# Two-centre recombination: sensitisation, superlinearity and optical quenching

Uniform light creates electron–hole pairs in a semiconductor at the rate $G$ per volume. Two classes of defect carry all the recombination.

- **Class 1 (fast)**: density $N_1$, empty of electrons in the dark.
- **Class 2 (sensitising)**: density $N_2>N_1$, filled with electrons in the dark.

An empty centre of class $i$ captures electrons with coefficient $c_{ni}$, and a filled one captures holes with coefficient $c_{pi}$. Class 2 has $c_{n2}\ll c_{n1}$. A class-2 centre that has captured a hole releases it to the valence band at the rate $e$. All other emission from the centres is left out, and dark carriers are neglected. The free densities $n$ and $p$ are taken as small against the trapped charge. The state is steady.

## Problem 1. Reduce the rate equations to one unknown

Let $f$ be the fraction of class-1 centres that hold an electron. Find the equation for $f$ and show that it has one solution.

**Solution.** Light moves charge between the centres without changing the total. Each electron added to class 1 therefore leaves one hole on class 2, and the density of empty class-2 centres is $fN_1$. The steady-state balances for class 1, class 2 and the conduction band are

$$c_{n1}n(1-f)=c_{p1}p\,f,$$
$$c_{p2}p\,(N_2-fN_1)=(c_{n2}n+e)fN_1,$$
$$G=c_{n1}nN_1(1-f)+c_{n2}nfN_1 .$$

Define

$$\kappa=\frac{c_{n2}}{c_{n1}},\qquad \gamma=\frac{eN_1}{G},\qquad R(f)=\frac{c_{p1}N_1}{c_{p2}(N_2-fN_1)} .$$

The third balance gives

$$n=\frac{G}{c_{n1}N_1\,[(1-f)+\kappa f]} .$$

Taking $p$ from the first balance and inserting both into the second gives

$$(1-f)-\kappa f^2R=\gamma f^2R\,[(1-f)+\kappa f]. \tag{1}$$

Divide by the square bracket. The left side becomes

$$1-\frac{\kappa f(1+fR)}{(1-f)+\kappa f},$$

which falls steadily as $f$ grows, because $R$ and $f/[(1-f)+\kappa f]$ both rise. The right side, $\gamma f^2R$, rises from zero. At $f=0$ the left side is larger. At $f=1$ it equals $-R(1)$ and is smaller. The curves cross once, so each $G>0$ has one steady state.

## Problem 2. Find the sensitised branch

Solve (1) to leading order in small $\kappa$ for a state in which class 1 is almost full.

**Solution.** Set $1-f=\kappa v$ with $v$ finite. Dividing (1) by $\kappa$ and letting $\kappa\to0$ gives

$$v-r=\gamma r(v+1),\qquad r=R(1)=\frac{c_{p1}N_1}{c_{p2}(N_2-N_1)} .$$

Hence

$$v=\frac{r(1+\gamma)}{1-\gamma r},\qquad 1+v=\frac{1+r}{1-\gamma r}.$$

A physical solution needs $v>0$, so $\gamma r<1$. In this limit $n=G/[c_{n2}N_1(1+v)]$, which becomes

$$\boxed{n=\frac{G-G^*}{(1+r)\,c_{n2}N_1},\qquad G^*=r\,e\,N_1,\qquad G>G^*.} \tag{2}$$

Class 1 is almost full of electrons. Its empty fraction $\kappa v$ captures electrons at the total rate $c_{n1}nN_1\kappa v=v\,c_{n2}nN_1$, which is $v$ times the rate of class 2. The holes sit on class 2, where electrons are captured slowly. If $N_1\ll N_2$, the ratio reduces to $r\approx c_{p1}N_1/(c_{p2}N_2)$.

The subtraction of $G^*$ has a direct meaning. Class 2 releases holes at the rate $eN_1$. For each hole that class 2 recaptures, class 1 takes $r$ holes, and each of these opens a fast path for an electron.

## Problem 3. Gain and superlinearity

Find the state below $G^*$. Then find the sensitisation gain and the logarithmic slope $S=d\ln n/d\ln G$ at fixed $e$ on both branches.

**Solution.** For $G<G^*$, keep $1-f$ finite and let $\kappa\to0$ in (1). The factor $1-f$ cancels, leaving $\gamma f^2R=1$. With $s=G/G^*$ and $\nu=N_1/N_2$ this reads

$$\frac{f^2(1-\nu)}{1-\nu f}=s,\qquad f=\frac{-\nu s+\sqrt{\nu^2s^2+4(1-\nu)s}}{2(1-\nu)}, \tag{3}$$

$$n=\frac{G}{c_{n1}N_1(1-f)},\qquad G<G^*. \tag{4}$$

As $s\to0$, class 1 empties and $n\to G/(c_{n1}N_1)$. Use this expression as the unsensitised reference at the same $G$. The gain on the sensitised branch is then

$$K=\frac{n}{G/(c_{n1}N_1)}=\frac{c_{n1}}{c_{n2}}\,\frac{1-G^*/G}{1+r}.$$

It approaches $c_{n1}/c_{n2}$ when $G\gg G^*$ and $r\ll1$.

Differentiating (2) gives

$$S=\frac{G}{G-G^*}>1,\qquad G>G^* .$$

Below threshold, (3) gives $d\ln f/d\ln G=(1-\nu f)/(2-\nu f)$, and (4) then gives

$$S=1+\frac{f}{1-f}\,\frac{1-\nu f}{2-\nu f}>1,\qquad G<G^* .$$

The response is superlinear on both sides. The slope tends to 1 far below and far above the threshold. Both leading-order expressions for $S$ diverge at $G^*$.

## Problem 4. Thermal and optical quenching

A second light beam of photon flux $\Phi$ releases holes from class 2 with cross-section $\sigma_o$ and drives no other transition. Find the release rate and the flux that ends sensitisation.

**Solution.** The two release paths add:

$$e=e_p+\sigma_o\Phi .$$

The thermal part follows from detailed balance. Let the class-2 level lie $E_2$ above the valence-band edge, with degeneracy factor one and a non-degenerate hole gas. In equilibrium, with the Fermi level $E_F$ measured from the same edge, the ratio of filled to empty centres is $\exp[(E_F-E_2)/k_BT]$, and $p=N_v\exp(-E_F/k_BT)$. Equating hole capture and release gives

$$e_p=c_{p2}N_v\exp(-E_2/k_BT).$$

At fixed $G$, equation (2) falls linearly with the quenching flux:

$$\frac{dn}{d\Phi}=-\frac{r\sigma_o}{(1+r)c_{n2}} .$$

The sensitised branch ends when $G^*=G$, at

$$\Phi_q=\frac{1}{\sigma_o}\left(\frac{G}{rN_1}-e_p\right),$$

provided that $G>r e_pN_1$. Beyond $\Phi_q$, equations (3) and (4) apply. The second beam adds no pairs, yet it lowers $n$ by returning holes to the fast centres.

## Problem 5. Apply the model to Mn-doped Ge at low temperature

A model Ge crystal is held at 80 K. Its Mn centres are assumed to form class 2, and another defect is assumed to form class 1. The pair generation rate is 10¹⁴ cm$^{-3}$ s$^{-1}$. All parameters in the following table are assumed.

| Parameter | Value | Unit |
|---|---|---|
| $N_1$ | 10¹⁴ | cm$^{-3}$ |
| $N_2$ | 10¹⁵ | cm$^{-3}$ |
| $c_{n1}$ | 10⁻⁸ | cm$^3$ s$^{-1}$ |
| $c_{n2}$ | 10⁻¹² | cm$^3$ s$^{-1}$ |
| $c_{p1}$ | 10⁻⁸ | cm$^3$ s$^{-1}$ |
| $c_{p2}$ | 10⁻⁷ | cm$^3$ s$^{-1}$ |
| $N_v$ at this temperature | 5 × 10¹⁷ | cm$^{-3}$ |
| $E_2$ | 0.16 | eV |
| $\sigma_o$ | 10⁻¹⁶ | cm$^2$ |

Find the electron density without quenching light and at fluxes of 5 × 10¹⁷ and 2 × 10¹⁸ cm$^{-2}$ s$^{-1}$.

**Solution.** The capture ratio is $r=$ 0.0111, and the thermal release rate is $e_p=$ 4.16 s$^{-1}$. The quenching flux is therefore

$\Phi_q=$ 8.58 × 10¹⁷ cm$^{-2}$ s$^{-1}$.

The first two cases lie on the sensitised branch and use (2). The third lies beyond $\Phi_q$ and uses (3) and (4).

| $\Phi$ (cm$^{-2}$ s$^{-1}$) | $e$ (s$^{-1}$) | $G^*$ (cm$^{-3}$ s$^{-1}$) | $n$ (cm$^{-3}$) | $S$ |
|---|---|---|---|---|
| 0 | 4.16 | 4.63 × 10¹² | 9.43 × 10¹¹ | 1.05 |
| 5 × 10¹⁷ | 54.2 | 6.02 × 10¹³ | 3.94 × 10¹¹ | 2.51 |
| 2 × 10¹⁸ | 204 | 2.27 × 10¹⁴ | 3.08 × 10⁸ | 2.01 |

Without quenching light the gain is $K=$ 9430, against a coefficient ratio $c_{n1}/c_{n2}=$ 1.00 × 10⁴. The weaker quenching beam leaves the model crystal sensitised but raises the slope, because $G^*$ moves closer to $G$. The stronger beam pushes $G^*$ above $G$ and cuts the electron density by a factor of 3060.

Solving (1) numerically, without the small-$\kappa$ limit, reproduces all three densities within one per cent. In each case $n$ and $p$ stay below one fiftieth of the charge $fN_1$ held on class 1, consistent with the charge balance of Problem 1.

How does quenching light change the rise of the electron density with the generation rate? The numerical solution of (1) is plotted against $G$ for the three fluxes $\Phi$ of the table, at 80 K and with all other parameters of the model crystal held fixed. Each curve climbs by orders of magnitude near its own threshold $G^*$, and a stronger quenching beam moves this step to higher $G$.

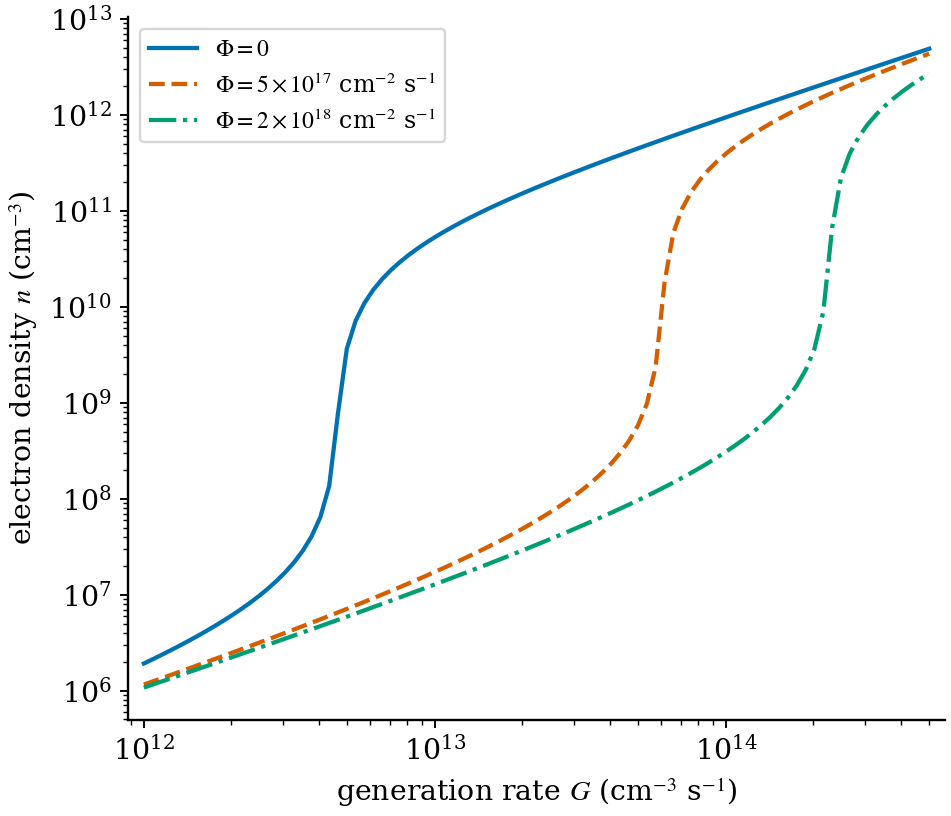

